# Kramers pairing in the double replacement form of the Coulomb and Gaunt operators

## Conventions

Take a finite orthonormal set of four-component spinors labelled in pairs $p,\bar p$. Capital indices run over both members of every pair. A double bar gives a sign, $\phi_{\bar{\bar P}}=-\phi_P$, and likewise for the creation and annihilation operators $P^\dagger$ and $P$.

A two-electron operator is

$$V=\tfrac12\sum_{PQRS}g_{PQ,RS}\,P^\dagger R^\dagger SQ .$$

With $\rho_{PQ}=\phi_P^\dagger\phi_Q$, $\mathbf j_{PQ}=\phi_P^\dagger\boldsymbol\alpha\,\phi_Q$ and the Dirac matrices $\boldsymbol\alpha$, the Coulomb and Gaunt integrals in atomic units are

$$g^{C}_{PQ,RS}=\iint\frac{\rho_{PQ}(1)\,\rho_{RS}(2)}{r_{12}}\,d^3r_1d^3r_2,\qquad g^{G}_{PQ,RS}=-\iint\frac{\mathbf j_{PQ}(1)\cdot\mathbf j_{RS}(2)}{r_{12}}\,d^3r_1d^3r_2 .$$

For signs $s_1,s_2=\pm$ define the double replacement operators

$$x^{s_1s_2}_{PQ,RS}=P^\dagger R^\dagger SQ+s_1\bar Q^\dagger R^\dagger S\bar P+s_2P^\dagger\bar S^\dagger\bar RQ+s_1s_2\bar Q^\dagger\bar S^\dagger\bar R\bar P .$$

The sign rule supplies all barred analogues.

## An identity for any labelled basis

Define $(\tau A)_{PQ}=A_{\bar Q\bar P}$. Then $\tau^2=1$ and $\tau(AA')=(\tau A')(\tau A)$. Call $A$ even or odd when $\tau A=\pm A$.

Let $\tau_1$ and $\tau_2$ act on the first and second index pair of $g$, and put

$$g^{s_1s_2}=\tfrac14(1+s_1\tau_1)(1+s_2\tau_2)\,g .$$

These four parts add up to $g$. In the sum of $g^{s_1s_2}x^{s_1s_2}$ over all indices, relabelling turns each of the four terms of $x$ into the first. Hence

$$V=\tfrac18\sum_{s_1s_2}\sum_{PQRS}g^{s_1s_2}_{PQ,RS}\,x^{s_1s_2}_{PQ,RS}.\tag{1}$$

## Where the assumption enters

Time reversal is $\mathcal T=-i\Sigma_y\mathcal C$, where $\Sigma_y=\sigma_y\oplus\sigma_y$ and $\mathcal C$ is complex conjugation. It is antiunitary, and $\mathcal T^2=-1$.

**Assumption (Kramers pairing):** $\phi_{\bar P}=\mathcal T\phi_P$.

Then $\tau$ takes the matrix of an operator $O$ into that of $(\mathcal T^{-1}O\mathcal T)^\dagger$. Since $\mathcal T^{-1}\boldsymbol\alpha\mathcal T=-\boldsymbol\alpha$, at each point

$$\tau\rho=\rho,\qquad\tau\mathbf j=-\mathbf j .$$

For each interaction three of the four parts in (1) vanish:

$$V^C=\tfrac18\sum g^C_{PQ,RS}\,x^{++}_{PQ,RS},\qquad V^G=\tfrac18\sum g^G_{PQ,RS}\,x^{--}_{PQ,RS}.\tag{2}$$

## First correction without pairing

Rotate the spinors within their span, $\phi'_P=\sum_Q\phi_Q(e^\kappa)_{QP}$, with $\kappa$ small and anti-Hermitian. The operator $V$ is unchanged, but its integrals and the $x$ now refer to the rotated spinors.

A part of $\kappa$ that commutes with $\mathcal T$ preserves the pairing. Keep the part that anticommutes with $\mathcal T$. Being anti-Hermitian, it obeys $\tau\kappa=\kappa$.

To first order, $A=\rho$ or $\mathbf j$ becomes $A+[A,\kappa]$. If $\tau A=sA$, then

$$\tau[A,\kappa]=[\tau\kappa,\tau A]=-s\,[A,\kappa].$$

The density gains an odd part and the current an even part. The first index pair contributes

$$\delta g_{PQ,RS}=\sum_T\left(g_{PT,RS}\,\kappa_{TQ}-\kappa_{PT}\,g_{TQ,RS}\right).$$

The second pair contributes an equal operator, by exchange of the two electrons. The terms missing from (2) are therefore

$$\delta V^C=\tfrac14\sum\delta g^C_{PQ,RS}\,x^{-+}_{PQ,RS},\qquad\delta V^G=\tfrac14\sum\delta g^G_{PQ,RS}\,x^{+-}_{PQ,RS}.\tag{3}$$

A Coulomb $x^{--}$ term or a Gaunt $x^{++}$ term needs a change of parity on both pairs and starts at second order.

Use the root sum of squares as the norm of the integrals and the spectral norm for $\kappa$. The triangle inequality gives, for either interaction,

$$\|\delta g\|\le2\|\kappa\|\,\|g\|.\tag{4}$$

## Model: an iodine diatomic in a magnetic field

Model a closed-shell iodine diatomic (I₂, or the etch gas HI) by two electrons in two Kramers pairs.

- The occupied pair is $\phi_u=\pi_+\!\uparrow$, $\phi_{\bar u}=\pi_+^*\!\downarrow$, with axial angular momentum $\pm3/2$.
- The virtual pair is $\phi_v=\sigma\!\uparrow$, $\phi_{\bar v}=\sigma\!\downarrow$, with $\sigma$ real, a one-electron energy $\Delta$ higher. For I₂ take both pairs ungerade.
- Small components are omitted, so the model interaction is the Coulomb one.
- All direct integrals are set equal to $J$. The exchange integral is $K=g_{uv,vu}$, with $0<K<\Delta$.
- Of a field $B$ perpendicular to the axis, keep the orbital Zeeman coupling between the pairs, $b=\ell\mu_BB$, with $\ell$ a pure number.

In the order $u,v,\bar u,\bar v$ define, with the Pauli matrices,

$$M_x=\sigma_x\oplus\sigma_x,\quad M_y=\sigma_y\oplus(-\sigma_y),\quad M_z=\sigma_z\oplus(-\sigma_z),\quad N=\sigma_x\oplus(-\sigma_x).$$

$M_x$ and $M_y$ are even; $M_z$ and $N$ are odd. Write $(A\otimes A')_{PQ,RS}=A_{PQ}A'_{RS}$. The field coupling is odd, and spin orthogonality and axial symmetry remove the other integrals, so

$$h=\mathrm{diag}(0,\Delta,0,\Delta)+bN,\qquad g=J\,1\otimes1+\tfrac K2\left(M_x\otimes M_x+M_y\otimes M_y\right).$$

Measure energies from $J$.

**Spinors in the field.** Take $\kappa=i\theta M_y$, which turns barred and unbarred spinors in opposite senses and has $\|\kappa\|=\theta$. The reference determinant has the energy

$$\Delta(1-\cos2\theta)-2b\sin2\theta-\tfrac K2\sin^2(2\theta) .$$

To first order in $b$ its minimum lies at

$$\theta=\frac{b}{\Delta-K}.$$

The rotation leaves $M_y$ fixed and sends $M_x$ to $M_x\cos2\theta-M_z\sin2\theta$. To leading order the new integrals are

$$g^{-+}=\delta g=-\theta K\,M_z\otimes M_x,\qquad g^{--}=2\theta^{2}K\,M_z\otimes M_z .$$

## Effect on the CCSD energy

For two electrons, single and double excitations span the whole space. The coupled-cluster singles and doubles (CCSD) ground-state energy is then the lowest eigenvalue. The coupled states are

$$\Phi_0=u^\dagger\bar u^\dagger|\mathrm{vac}\rangle,\qquad\Phi_1=\tfrac1{\sqrt2}\left(v^\dagger\bar u^\dagger-u^\dagger\bar v^\dagger\right)|\mathrm{vac}\rangle,\qquad\Phi_2=v^\dagger\bar v^\dagger|\mathrm{vac}\rangle .$$

At zero field their diagonal energies are $0$, $\Delta$ and $2\Delta$, and $K$ couples $\Phi_0$ to $\Phi_2$. With $W=\sqrt{\Delta^2+K^2}$, the ground state $c_0\Phi_0+c_2\Phi_2$ has

$$E_c=\Delta-W,\qquad c_2^2=\tfrac12\left(1-\frac\Delta W\right),\qquad2c_0c_2=-\frac KW .$$

$\Phi_1$ lies $W$ above it, so a coupling $m$ between the two lowers the energy by $m^2/W$ in second order.

In the unrotated basis $m=\sqrt2\,b\,(c_0-c_2)$. The field-induced energy is

$$E_B=-\frac{2b^2(W+K)}{W^2}.$$

In the rotated basis three contributions enter the errors derived below.

- The odd part of $h$ couples $\Phi_1$ to $\Phi_0$ by $\sqrt2(b-\Delta\theta)=-\sqrt2\,\theta K$, and to $\Phi_2$ by $+\sqrt2\,\theta K$.
- The correction (3) couples $\Phi_1$ to each of them by $+\sqrt2\,\theta K$.
- The $x^{--}$ term shifts both $\Phi_0$ and $\Phi_2$ by $-2\theta^{2}K$.

The full Hamiltonian thus has $m=2\sqrt2\,\theta K\,c_2$. The correction (3) has no expectation value in the zero-field state, so the energy error starts at order $\theta^2$.

**Form (2) imposed, $h$ complete.** Keeping $g^{++}$ alone removes the shift and leaves $m=-\sqrt2\,\theta K\,(c_0-c_2)$. The energy exceeds the full one by

$$\delta E_{++}=2\theta^{2}K-\frac{2(\theta K)^2}{W}\left[(c_0-c_2)^2-4c_2^2\right]=2\theta^{2}K\,\frac{\Delta^2+K(W-2\Delta)}{W^2}.$$

**Kramers-restricted CCSD.** Drop the odd part of $h$ as well, so that the amplitudes can obey the pairing relations. Then $m=0$, and the excess is

$$\delta E_{\rm KR}=2\theta^{2}K+\frac{8(\theta K)^2c_2^2}{W}=2\theta^{2}K\left[1+\frac{2(W-\Delta)K}{W^2}\right].$$

## Size

Assume the model parameters $\Delta$ = 4 eV, $K$ = 0.5 eV and $\ell$ = 0.7, and take $B$ = 10 T. The values below are the model's.

| Quantity | Value |
|---|---|
| Zeeman coupling $b$ | 4.05 × 10⁻⁴ eV |
| Rotation angle $\theta$ | 1.16 × 10⁻⁴ |
| Bound (4) on $\lVert\delta g\rVert/\lVert g\rVert$ | 2.32 × 10⁻⁴ |
| Magnitude $\theta K$ of the $x^{-+}$ integrals | 5.79 × 10⁻⁵ eV |
| Zero-field correlation energy $E_c$ | −0.0311 eV |
| Field-induced energy $E_B$ | −9.16 × 10⁻⁸ eV |
| Error $\delta E_{++}$ | 1.16 × 10⁻⁸ eV |
| Error $\delta E_{\rm KR}$ | 1.34 × 10⁻⁸ eV |

At $B=0$ the angle vanishes and (2) needs no correction. At 10 T the Kramers-restricted error is a fraction 4.3 × 10⁻⁷ of the magnitude of the correlation energy.

Both errors scale as $B^2$, as does $E_B$. At this order their ratios to $|E_B|$ are independent of the field: 12.6 % for $\delta E_{++}$ and 14.7 % for $\delta E_{\rm KR}$. The model's susceptibility, proportional to $-\partial^2E/\partial B^2$ at $B=0$, is underestimated by these same fractions when field-relaxed spinors are treated as Kramers pairs.

The error relative to $|E_B|$ is plotted for both approximations against the exchange integral $K$, with $\Delta$ fixed at 4 eV; neither curve depends on $B$ or $\ell$. Both start as $K/\Delta$, so the errors vanish with the exchange integral. As $K$ grows the curves separate, and the Kramers-restricted error, which also includes the effect of dropping the odd part of $h$, rises faster.

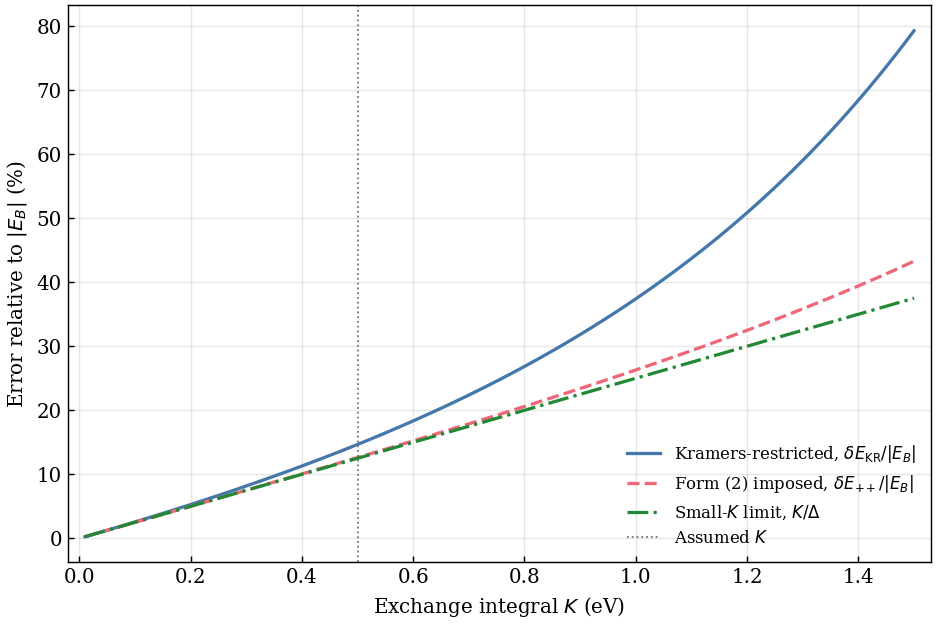

